Optimum shaping time and the noise floor

WRONG ATTEMPT

Lecturer: The attempt on the board is wrong. Begin with its premises.

Student: A neutron-irradiated silicon strip has leakage I = 1 µA and total input capacitance C = 15 pF. A signal charge Q arrives as a step, and the shaper turns it into Q h(t), with h(t) = (t/τ) exp(1 − t/τ), which peaks at 1 when t = τ. ENC is the rms output noise about the mean baseline, expressed as input charge.

The model amplifier has an assumed white voltage noise of density v² = 1 nV²/Hz and an assumed 1/f voltage noise of density a/f with a = 1 µV². Densities are one-sided. The noise sources are independent, and leakage is the sole parallel source.

At τ₀ = 100 ns the rms contributions are:
  leakage, √L₀: 1070 electrons
  series noise, √S₀: 285 electrons
  1/f noise, √F₀: 180 electrons

Leakage dominates. Longer shaping averages it over more time, so its variance falls as 1/τ, just like the series variance:

  ENC² = (S₀ + L₀) τ₀/τ + F₀   [wrong]

At τ = 1 µs I get 395 electrons, and still longer shaping keeps lowering the noise towards √F₀.

THE SYMPTOM

Lecturer: Count leakage electrons. With independent arrivals, the number in a window T is Poisson distributed, with mean and variance both IT/q, where q is the elementary charge. What is the rms spread?

Student: 790 electrons in 100 ns and 2500 electrons in 1 µs. It grows by a factor of 3.16. My leakage term shrinks by that same factor.

THE FAULTY LINE

Student: But averaging white noise does reduce it!

Lecturer: It reduces the variance of the mean current, which is qI/T. You are measuring charge, which is T times the mean current. Its variance is T² · qI/T = qIT. The faulty line is "its variance falls as 1/τ".

Student: The signal should gain from the longer window too.

Lecturer: Its charge Q is fixed, and the peak of h is 1 for every τ. The signal height stays at Q while the leakage fluctuation grows.

THE MENDED DERIVATION

Student: A shaper isn't a rectangular window. Show me the growth for this one.

Lecturer: The Laplace transform of h is eτ/(1 + sτ)², where e is Euler's number. A unit step has transform 1/s, so the gain for a charge waveform is s times that. Put s = 2πif and x = 2πfτ:

  |G|² = e² x²/(1 + x²)²

Now write each source as a charge density at the input:
  series: v²C²
  leakage: 2qI/(2πf)², since charge is the time integral of current with density 2qI
  1/f: aC²/f

Multiply each by |G|² and integrate over f from 0 to ∞, using df = dx/(2πτ). The integrals needed, all from 0 to ∞, are:

  ∫ x²/(1 + x²)² dx = π/4
  ∫ 1/(1 + x²)² dx = π/4
  ∫ x/(1 + x²)² dx = 1/2

Hence

  ENC² = A C²/τ + B τ + K C²
  A = e²v²/8,  B = e²qI/4,  K = e²a/2

Student: So leakage enters as Bτ. Couldn't longer shaping still win overall?

Lecturer: Differentiate:

  d(ENC²)/dτ = (Bτ − A C²/τ)/τ

When the leakage term exceeds the series term, this is positive. Leakage dominance is the very condition under which longer shaping raises the noise.

Student: Then where is the minimum?

Lecturer: Complete the square:

  A C²/τ + Bτ = [C√(A/τ) − √(Bτ)]² + 2C√(AB)

The bracket vanishes at one positive time:

  τ_opt = C√(A/B) = C√(v²/(2qI))
  ENC²_min = 2C√(AB) + K C²

Student: And if I tune τ further to remove the 1/f part?

Lecturer: K C² contains no τ. With this pulse shape and fixed a and C, no choice of shaping time changes it.

SIZE OF THE ERROR

Student: For the model strip and amplifier, then:
  at τ = 1 µs, my wrong prediction: 395 electrons
  at τ = 1 µs, the mended formula: 3400 electrons
  at τ_opt = 26.5 ns, the minimum: 802 electrons

My prediction was too low by a factor of 8.62.

Lecturer: And your choice of 1 µs gives 4.24 times the minimum noise. Your starting value of 100 ns was already longer than τ_opt, so the step to take was towards shorter shaping. At the minimum, the 1/f term still contributes 180 electrons, added in quadrature.

Shaping time τ runs along the horizontal axis, and the curves show the mended ENC, the wrong attempt and the 1/f term alone, with I = 1 µA, C = 15 pF, v² = 1 nV²/Hz and a = 1 µV² held fixed. The two ENC curves cross at τ₀ = 100 ns. At longer times the wrong one sinks towards the 1/f floor, while the mended one climbs ever further from its minimum at τ_opt = 26.5 ns.

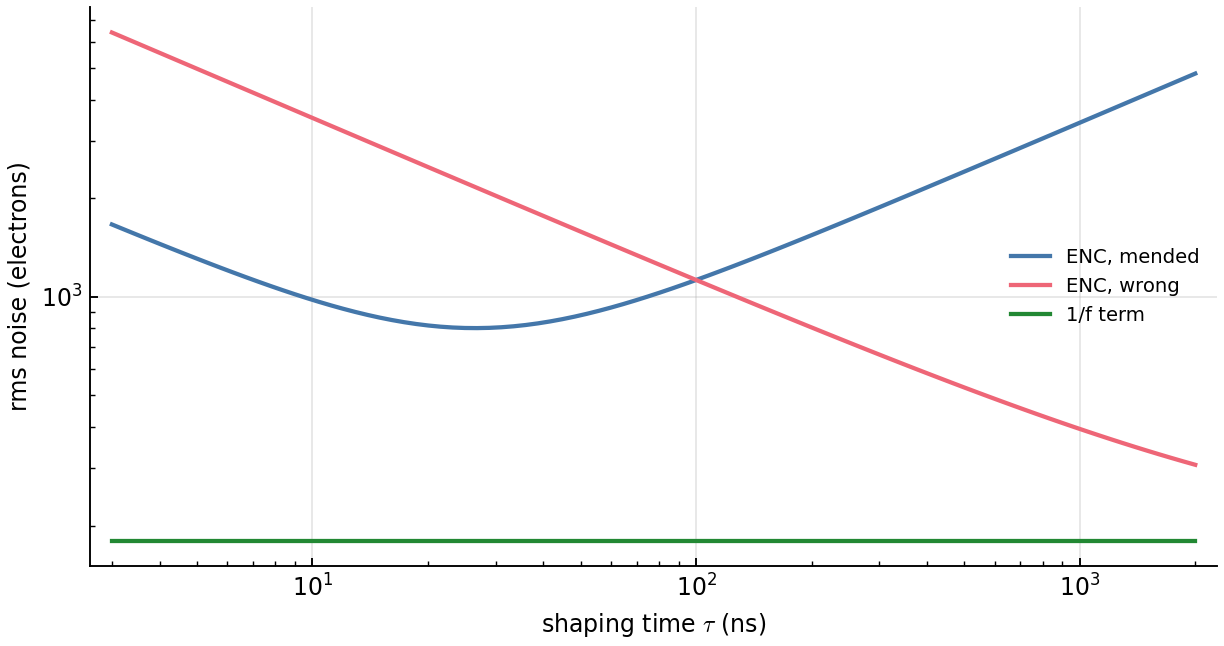

